Broken-bond surface energies of hcp basal and prism faces, and how the termination enters

1. Premises and conventions

The surface energy γ is the energy per unit area needed to create a flat face from the bulk crystal at zero temperature. The text calculates γ for three families of faces of a hexagonal close-packed (hcp) crystal and compares the basal face of Ru with Ru(10-10) through a model metal. The premises are these.

(a) The energy of the crystal is a sum over bonds. Each atom has twelve bonds: six to atoms in its own basal layer and three to each of the two adjacent basal layers.

(b) Breaking a bond within a basal layer costs ε₁ > 0. Breaking a bond between basal layers costs ε₂ > 0. No other pair of atoms contributes.

(c) The atoms next to a cut stay at their bulk positions, and the surviving bonds keep their bulk energies.

Faces carry four indices (hkil) with i = −(h + k), and a minus sign belongs to the index that follows it. The basal face has h = k = i = 0 and l = 1. Round brackets denote one face, braces a family of faces related by symmetry. The lattice constants are a, the distance between neighbours in a basal layer, and c, the repeat distance perpendicular to the layers.

The calculation has two parts. The first counts the bonds that cross a cut, per unit area. The second assigns the energy of these bonds to the two surfaces that the cut creates.

2. Positions of the atoms and their bonds

Let z be perpendicular to the basal layers, and let the lattice vectors be

a₁ = a (1, 0, 0)
a₂ = a (−1/2, √3/2, 0)
a₃ = c (0, 0, 1).

The atoms form two sublattices. Sublattice A occupies all lattice points. Sublattice B is the same lattice displaced by

τ = (a/2, a/(2√3), c/2).

The primitive cell holds one A atom and one B atom. Its volume is the basal area times c:

V = (√3/2) a² c.

The six bonds within a layer are the vectors

(±a, 0, 0) and (±a/2, ±√3a/2, 0),

where all four sign combinations occur in the second group.

The bonds from an A atom to its B neighbours have the horizontal parts

p₁ = (a/2, a/(2√3))
p₂ = (−a/2, a/(2√3))
p₃ = (0, −a/√3).

Each of them occurs with z component +c/2 and with −c/2, which gives six bonds. Seen from a B atom, all these vectors are reversed.

Each horizontal part has length a/√3, so the length d of an interlayer bond follows from

d² = a²/3 + c²/4.

All twelve bonds are equally long if d = a. This requires c²/4 = 2a²/3, so that

c/a = √(8/3) = 1.633.

This is the ideal axial ratio. The bond counts below hold for any c/a, because premise (a) fixes which atoms are bonded.

Two cuts parallel to z are needed. A plane perpendicular to y contains a₁ and a₃, and its indices are (01-10). A plane perpendicular to x has indices proportional to the x components of a₁ and a₂, which gives (2-1-10). The threefold rotation about a vertical axis through an atom and the inversion found in section 3 are symmetries of the crystal. Together they carry (01-10) into (10-10) and (2-1-10) into (11-20). The cut perpendicular to y therefore gives the energy of (10-10), and the cut perpendicular to x gives that of (11-20).

3. From broken bonds to the energy of one surface

Separating a crystal along a plane creates two surfaces. Half of the bond energy may be assigned to each of them if the two surfaces are equivalent. An inversion shows that they are.

Take a bond between an A atom at R and a B atom at R′ = R″ + τ, where R and R″ are lattice vectors. Inversion through the midpoint of this bond sends a point r to R + R′ − r. An A atom at lattice vector L goes to

(R + R″ − L) + τ,

which is a B site. A B atom at L + τ goes to R + R″ − L, which is an A site. The crystal is mapped onto itself, and each bond is mapped onto a bond of the same sort.

In each cut considered below, some A–B bond joins the two atomic planes that border the cut. Its midpoint lies halfway between these planes. Inversion through it exchanges the two halves of the crystal, so both new surfaces have the same energy.

Let n₁ and n₂ be the numbers of bonds of the two sorts that cross the cut within a surface cell of area S. The work of separation is n₁ε₁ + n₂ε₂ per cell, and it is shared by two equal surfaces:

γ = (n₁ε₁ + n₂ε₂) / (2S).

The number of broken bonds per area, (n₁ + n₂)/S, refers to the cut. The factor 1/2 in γ accounts for the two surfaces.

4. The basal face

Adjacent basal layers are c/2 apart. A cut between them crosses no bond within a layer, so n₁ = 0. Each atom below the cut has three bonds to the layer above. No bond reaches beyond the adjacent layer, so n₂ = 3 per atom of the layer.

The surface cell contains one atom of the layer and has area S = √3a²/2. The density of broken bonds is

3 / (√3a²/2) = 2√3/a²,

and the surface energy is

γ(basal) = 3ε₂ / (2 · √3a²/2) = √3 ε₂/a².

All gaps between basal layers are equivalent, because the same count applies to a cut above an A layer and above a B layer. The basal face has one value of γ in this model.

5. The prism face (10-10): two gaps, two terminations

Look along y, the direction perpendicular to the cut. The A atoms lie in planes at

y = m √3a/2, with m an integer.

The B atoms lie higher by the y component of τ, at

y = m √3a/2 + √3a/6,

since a/(2√3) = √3a/6. Within one period √3a/2 the spacings are therefore

narrow gap, from A up to B: √3a/6
wide gap, from B up to the next A: √3a/2 − √3a/6 = √3a/3.

The wide gap is twice the narrow one. Each atomic plane has a rectangular surface cell of sides a and c with one atom in it, so S = ac for both cuts.

Now list the bonds by their rise in y.

– Bonds within a basal layer. The two bonds along x have no rise. Two bonds per atom rise by √3a/2, a full period. They connect A to the next A plane, or B to the next B plane.

– Bonds from A up to B across the narrow gap. The horizontal parts p₁ and p₂ rise by √3a/6. With two values of the z component each, there are four such bonds per A atom.

– Bonds from B up to A across the wide gap. These are the reversed p₃ bonds, with rise a/√3 = √3a/3. With two values of the z component, there are two such bonds per B atom.

A cut through the narrow gap, per cell, meets

2 bonds from an A plane to the next A plane,
2 bonds from a B plane to the next B plane,
4 bonds from A to B.

The p₃ bonds lie within wide gaps and are not met. Hence n₁ = 4 and n₂ = 4, a total of 8.

A cut through the wide gap meets the same 2 + 2 bonds within basal layers, because a bond that rises by a full period spans one gap of each kind. It meets 2 bonds from B to A. Hence n₁ = 4 and n₂ = 2, a total of 6.

The broken bonds per area are 6/(ac) for the wide cut and 8/(ac) for the narrow cut. The surface energies are

γ(10-10, wide) = (4ε₁ + 2ε₂)/(2ac) = (2ε₁ + ε₂)/(ac)
γ(10-10, narrow) = (4ε₁ + 4ε₂)/(2ac) = 2(ε₁ + ε₂)/(ac).

"Wide" and "narrow" name the gap that was cut. The surface left by the wide cut has its two outermost planes a narrow gap apart. The surface left by the narrow cut has a wide gap below its outermost plane.

The same totals follow atom by atom. After the wide cut, an outermost atom has lost 2 bonds within its basal layer and 2 interlayer bonds, so 8 of its 12 bonds remain. An atom in the second plane has lost 2 bonds, so 10 remain. The losses add up to 4 + 2 = 6. After the narrow cut, an outermost atom has lost 2 + 4 = 6 bonds and keeps 6. An atom in the second plane has lost 2 and keeps 10. The losses add up to 6 + 2 = 8.

6. Two checks of the prism count

First check: the average over all cutting heights. A bond with rise δ is crossed by all planes whose heights lie between those of its ends. If a crystal contains ρ such bonds per unit volume, a plane at a random height crosses ρ|δ| of them per unit area. There are 2/V atoms per volume, and each of the twelve bonds of an atom is shared by two atoms. The mean density of crossed bonds is therefore

½ · (2/V) · Σ|δ| = Σ|δ|/V,

where the sum runs over the twelve bonds of one atom. For the y direction,

Σ|δ| = 4 · √3a/2 + 4 · a/(2√3) + 2 · a/√3 = 10a/√3.

Division by V gives 20/(3ac). The narrow gap occupies one third of the period and the wide gap two thirds, so the counts of section 5 predict

(1/3) · 8/(ac) + (2/3) · 6/(ac) = 20/(3ac).

The two results agree.

Second check: removal of one atomic plane. Start with the surface left by the narrow cut and remove its outermost plane. The plane below it then borders a wide cut, so the surface has changed from the narrow to the wide termination. Follow the energy per cell ac.

Each removed atom had two neighbours along x in its own plane. Each of these bonds is shared by two removed atoms, which makes one bond ε₁ per atom. Each removed atom also had 2 bonds ε₁ and 2 bonds ε₂ to the planes below. Taking the plane apart into free atoms costs

3ε₁ + 2ε₂ per atom.

Adding the atoms to the bulk of the same crystal returns the cohesive energy. With twelve bonds per atom, each shared by two atoms, this is

E_coh = 3ε₁ + 3ε₂ per atom.

The net gain is ε₂ per cell. The formulas of section 5 give the same difference:

γ(10-10, narrow) − γ(10-10, wide) = ε₂/(ac).

Since ε₂ > 0, the wide cut gives the lower energy for any c/a and any ratio of the two bond energies. An energy quoted for (10-10) must therefore name the termination.

7. The prism face (11-20)

Look along x. The A atoms have x coordinates that are multiples of a/2, and so do the B atoms, since the x component of τ is a/2. The atomic planes are equally spaced by a/2, and all gaps are equivalent.

In a plane at fixed x, the A atoms repeat after √3a along y and after c along z. The same holds for the B atoms. The surface cell has area S = √3ac and contains one A and one B atom in each plane.

Count the bonds that cross one gap.

– The bond (a, 0, 0) rises by two plane spacings, so it crosses two gaps. A given gap is then crossed by such bonds from the two planes below it, with two atoms per cell in each: 4 bonds.

– The bonds (a/2, ±√3a/2, 0) rise by one spacing. Two bonds from each of two atoms give 4 bonds.

– The interlayer bonds with horizontal part p₁ rise by one spacing from an A atom, and the reversed p₂ bonds do so from a B atom. With two values of the z component each, they give 4 bonds. The p₃ bonds have no rise.

Hence n₁ = 8 and n₂ = 4, a total of 12. The density of broken bonds is 12/(√3ac), and

γ(11-20) = (8ε₁ + 4ε₂)/(2√3ac) = 2(2ε₁ + ε₂)/(√3ac).

The averaging rule of section 6 confirms the total. Here Σ|δ| = 2a + 2a + 2a = 6a, and 6a/V = 12/(√3ac).

8. Ratios for equal bonds

Set ε₁ = ε₂ = ε. The surface energies become

γ(basal) = √3 ε/a²
γ(10-10, wide) = 3ε/(ac)
γ(10-10, narrow) = 4ε/(ac)
γ(11-20) = 2√3 ε/(ac).

Dividing by the first line gives

γ(10-10, wide)/γ(basal) = √3 a/c
γ(10-10, narrow)/γ(basal) = 4a/(√3c)
γ(11-20)/γ(basal) = 2a/c.

For the ideal axial ratio, a/c = √(3/8), and the results are

Face | broken bonds per area | γ/γ(basal)
basal | 2√3/a² | 1
(10-10), wide cut | 6/(ac) | 3/(2√2) = 1.061
(11-20) | 12/(√3ac) | √(3/2) = 1.225
(10-10), narrow cut | 8/(ac) | √2 = 1.414

Among these four surfaces the basal face has the lowest energy. The choice of termination moves (10-10) from second place to last, behind (11-20).

9. What unequal bonds change

For general bond energies, the ratio of the lower prism energy to the basal energy is

γ(10-10, wide)/γ(basal) = (a/c) (2ε₁/ε₂ + 1)/√3.

The basal face has the lower energy if this ratio exceeds 1, that is, if

ε₁/ε₂ > (√3 c/a − 1)/2.

For the ideal axial ratio, √3 c/a = 2√2, and the limit is √2 − 1/2 = 0.914. If the bonds within a layer are weaker than this fraction of the interlayer bonds, the wide-cut prism face has the lower energy. The order of the two faces thus depends on the premise about the bond energies as well as on the counts.

The line for the wide cut meets the basal level at ε₁/ε₂ = 0.914, while the line for the narrow cut runs parallel to it at higher energy. The figure shows the surface energies of the prism faces, divided by γ(basal), against ε₁/ε₂ at the ideal axial ratio.

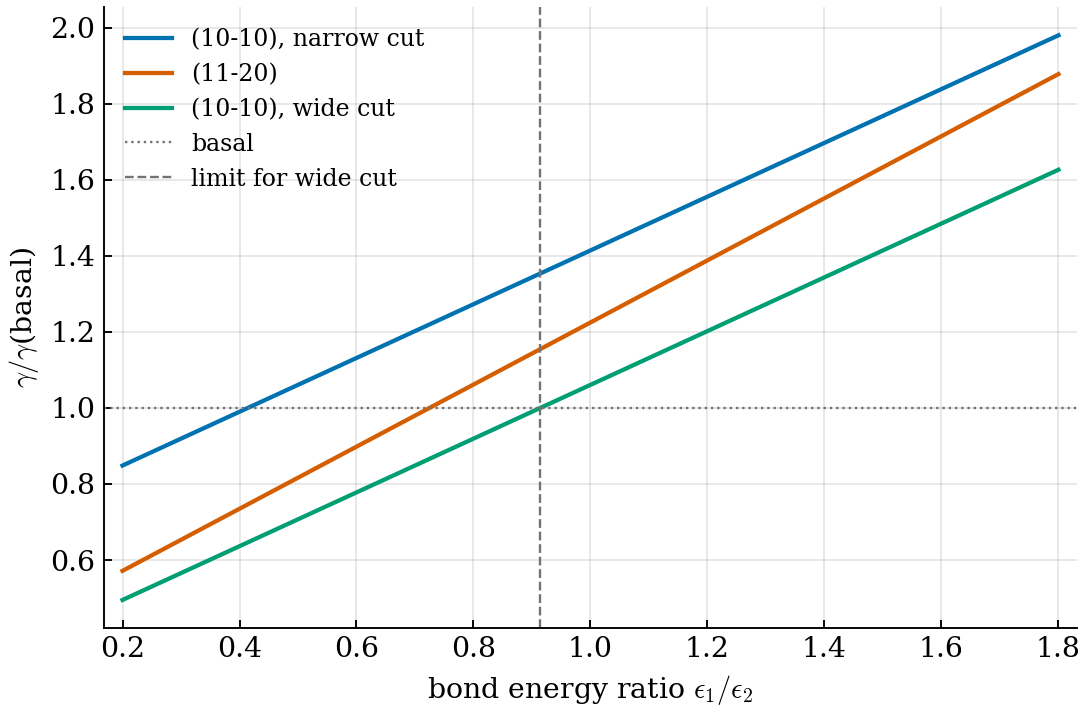

A second ratio contains neither the bond energies nor c/a:

γ(11-20)/γ(10-10, wide) = 2/√3 = 1.155.

It has a geometric meaning. The normals of (11-20) and of its two nearest {10-10} faces differ by the angle π/6. A flat (11-20) surface can be replaced by a ridged one made of these two faces. The ridged area is larger by the factor 1/cos(π/6) = 2/√3. With wide-cut terminations on the ridges, and with no energy assigned to the edges, the total energy is unchanged. Under these conditions the model favours neither the flat nor the ridged form.

10. Numerical illustration: the basal face of Ru versus Ru(10-10)

A model hcp metal stands in for ruthenium. Its lattice constant a = 0.27 nm and its cohesive energy E_coh = 6 eV per atom are assumed values. The ideal axial ratio and equal bond energies are assumed too. The results belong to this model and are not measured properties of ruthenium.

Step 1. The bond energy. With equal bonds, E_coh = 6ε, so

ε = E_coh/6 = 1.00 eV.

Step 2. The second lattice constant:

c = √(8/3) a = 0.441 nm.

Step 3. The surface energies from section 8, in two units:

Face | γ in eV/nm² | γ in J/m²
basal | 23.8 | 3.81
(10-10), wide cut | 25.2 | 4.04
(10-10), narrow cut | 33.6 | 5.38

Step 4. The energy of a grain's top face. Consider a grain in a metal line with a square top face of side 20 nm. Let the energies of its sides and of its bottom be the same for both orientations. Turning the top face from basal to (10-10) with the wide-cut termination raises the energy by

ΔE = [γ(10-10, wide) − γ(basal)] · (side)² = 576 eV.

If the (10-10) top face has the narrow-cut termination instead, the increase is

ΔE = [γ(10-10, narrow) − γ(basal)] · (side)² = 3940 eV.

The second increase is 6.83 times the first. In this model the basal orientation has the lower top-face energy in both cases, and the size of its advantage depends on which plane of atoms ends the prism face.